\section*{Kittel stripes: the coupling between the two faces of the film}

A ferroelectric film between insulators lowers its electrostatic energy by splitting into stripes of opposite polarization, at the cost of domain walls. The Kittel law for the stripe width assumes that the stripes are much narrower than the film is thick. We drop this assumption and keep the others.

\subsection*{Model}

The film fills $|z|<t/2$ between two semi-infinite dielectrics of relative permittivity $\varepsilon_D$. Stripes of equal width $w$ alternate along $x$ and carry a fixed polarization $\pm P$ along $z$. The remaining response of the film is linear, with relative background permittivities $\varepsilon_x$ and $\varepsilon_z$. The $180^\circ$ walls are flat, have zero thickness and cost a constant energy $s$ per area. There is no free charge, and only wall and electrostatic energies are counted. Units are SI, and we abbreviate
\begin{equation}
g=\sqrt{\varepsilon_x\varepsilon_z},\qquad r=\sqrt{\varepsilon_x/\varepsilon_z}.
\end{equation}

\subsection*{Where the assumption enters}

The bound charge on the upper face is the square wave
\begin{equation}
\sigma(x)=\sum_{n\ \mathrm{odd}}\sigma_n\sin k_nx,\qquad \sigma_n=\frac{4P}{n\pi},\qquad k_n=\frac{n\pi}{w}.
\end{equation}
The lower face carries $-\sigma(x)$, so the potential $\phi$ is odd in $z$. Inside the film $\varepsilon_x\partial_x^2\phi+\varepsilon_z\partial_z^2\phi=0$, and harmonic $n$ varies as $\sinh(rk_nz)$. Outside it decays as $e^{-k_n|z|}$. Continuity of $\phi$ and of the normal displacement at $z=t/2$ fixes its amplitude on that face:
\begin{equation}
\phi_n=\frac{\sigma_n}{\varepsilon_0k_n\left[\varepsilon_D+g\coth(rk_nt/2)\right]}.
\end{equation}
Each face contributes half the average of $\sigma\phi$ to the energy per film area, so the two together give $\sum_n\sigma_n\phi_n/2$. Adding one wall per width $w$,
\begin{equation}\label{eq:energy}
F(w)=\frac{st}{w}+\frac{8P^2w}{\pi^3\varepsilon_0}\sum_{n\ \mathrm{odd}}\frac{1}{n^3\left[\varepsilon_D+g\coth(na/2)\right]},\qquad a=\frac{\pi rt}{w}.
\end{equation}

The assumption enters here. For $a\gg1$ each hyperbolic cotangent is replaced by 1, which treats the faces as independent. With $\lambda=\sum_{n\ \mathrm{odd}}n^{-3}=7\zeta(3)/8$, where $\zeta$ is the Riemann zeta function, minimizing $F$ gives the Kittel width $w_0$:
\begin{equation}\label{eq:kittel}
w_0^2=\frac{\pi^3\varepsilon_0\left(\varepsilon_D+\sqrt{\varepsilon_x\varepsilon_z}\right)st}{7\zeta(3)P^2}.
\end{equation}

\subsection*{The first correction}

Put $y=e^{-a}$, the factor by which the fundamental harmonic from one face decays across the film, and $\eta=2g/(\varepsilon_D+g)$. Since $\coth(na/2)=(1+y^n)/(1-y^n)$,
\begin{equation}
\frac{1}{\varepsilon_D+g\coth(na/2)}=\frac{1}{\varepsilon_D+g}\left[1-\frac{\eta y^n}{1-(1-\eta)y^n}\right].
\end{equation}
The subtracted term is positive because $0<\eta<2$ and $0<y<1$. The coupling of the oppositely charged faces therefore lowers the energy.

Introduce $v=w/w_0$ and $a_0=\pi rt/w_0$, so that $y=e^{-a_0/v}$. In units of $st/w_0$, Eq.~\eqref{eq:energy} becomes
\begin{equation}\label{eq:scaled}
f(v)=\frac1v+v-\frac{\eta v}{\lambda}\sum_{n\ \mathrm{odd}}\frac{y^n}{n^3\left[1-(1-\eta)y^n\right]}.
\end{equation}
To first order in $y$ the sum equals $y$, and the condition for a minimum reads
\begin{equation}
f'(v)=1-\frac{1}{v^2}-\frac{\eta}{\lambda}\left(1+\frac{a_0}{v}\right)e^{-a_0/v}=0.
\end{equation}
Write $v=1+\delta$. The first two terms give $2\delta$ to first order. The last is already of first order, so we evaluate it at $v=1$. The width is then $w\approx w_0(1+\delta_1)$, with
\begin{equation}\label{eq:shift}
\delta_1=\frac{8}{7\zeta(3)}\,\frac{g}{\varepsilon_D+g}\,(1+a_0)\,e^{-a_0},
\end{equation}
under the premise $e^{-a_0}\ll1$.

The shift is positive: the stripes are wider than Eq.~\eqref{eq:kittel} predicts. Because $w_0\propto\sqrt t$, the exponent $a_0$ grows as $\sqrt t$, and the shift falls as the film thickens. Since $g/(\varepsilon_D+g)<1$, Eq.~\eqref{eq:shift} also gives a design rule: for any permittivities, $\delta_1$ is below 1\,\% once $rt$ exceeds $2.1\,w_0$.

\subsection*{Size for PbTiO$_3$ between SrTiO$_3$}

For SrTiO$_3$ we use the compiled room-temperature static value $\varepsilon_D=310$ (Hong 2013). For the film we assume $P=0.75$~C/m$^2$ and $s=0.15$~J/m$^2$, and compare two backgrounds. Case A sets both $\varepsilon_x$ and $\varepsilon_z$ equal to the compiled mean high-frequency constant of PbTiO$_3$, 6.25 (He 2017). Case B represents an added lattice response by the assumed values $\varepsilon_x=100$ and $\varepsilon_z=50$. The results belong to this model.

The table compares $\delta_1$ with the shift $\delta_{\mathrm{num}}$ found by locating the minimum of Eq.~\eqref{eq:scaled} near $v=1$ numerically, with terms up to $n=11$.

\begin{center}
\begin{tabular}{cccccc}
\hline
Case & $t$ (nm) & $w_0$ (nm) & $a_0$ & $\delta_1$ (\%) & $\delta_{\mathrm{num}}$ (\%)\\
\hline
A & 2 & 2.35 & 2.68 & 0.475 & 0.546\\
A & 5 & 3.71 & 4.23 & 0.142 & 0.147\\
A & 10 & 5.25 & 5.99 & 0.033 & 0.033\\
B & 2 & 2.57 & 3.45 & 2.490 & 2.917\\
B & 5 & 4.07 & 5.46 & 0.486 & 0.503\\
B & 10 & 5.76 & 7.72 & 0.068 & 0.069\\
\hline
\end{tabular}
\end{center}

In every row $w_0$ exceeds half the film thickness, so $w\ll t$ is not met. At $t=2$~nm the stripes are even wider than the film is thick. Yet the width there shifts by just 0.55\,\% in case A and 2.9\,\% in case B. The first correction supplies more than four fifths of the numerical shift in all six rows.

The plot below shows $\delta_1$ against the film thickness for both backgrounds, at fixed $\varepsilon_D=310$, $P=0.75$~C/m$^2$ and $s=0.15$~J/m$^2$, with the tabulated $\delta_{\mathrm{num}}$ as points. The points lie slightly above the curves at $t=2$~nm and approach them as the film thickens. Case A stays below 1\,\% over the range shown, while case B falls below that level between $t=2$ and $5$~nm.

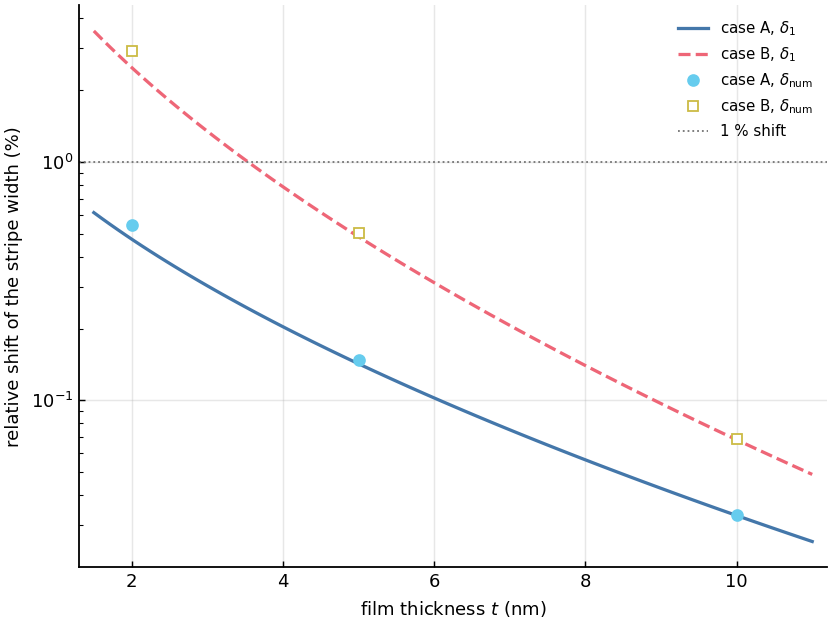

Two factors in Eq.~\eqref{eq:shift} keep the shift small. The fundamental harmonic decays over the length $w/(\pi r)$, shorter than the stripe width, so that $e^{-a_0}$ is 0.069 for the thinnest film of case A. At given $a_0$ the shift is further reduced by the prefactor $g/(\varepsilon_D+g)$, which is 0.020 in case A and 0.186 in case B. For both backgrounds, treating the faces as independent changes the stripe width by less than 1\,\% at $t=5$~nm and by less than one part in a thousand at $t=10$~nm.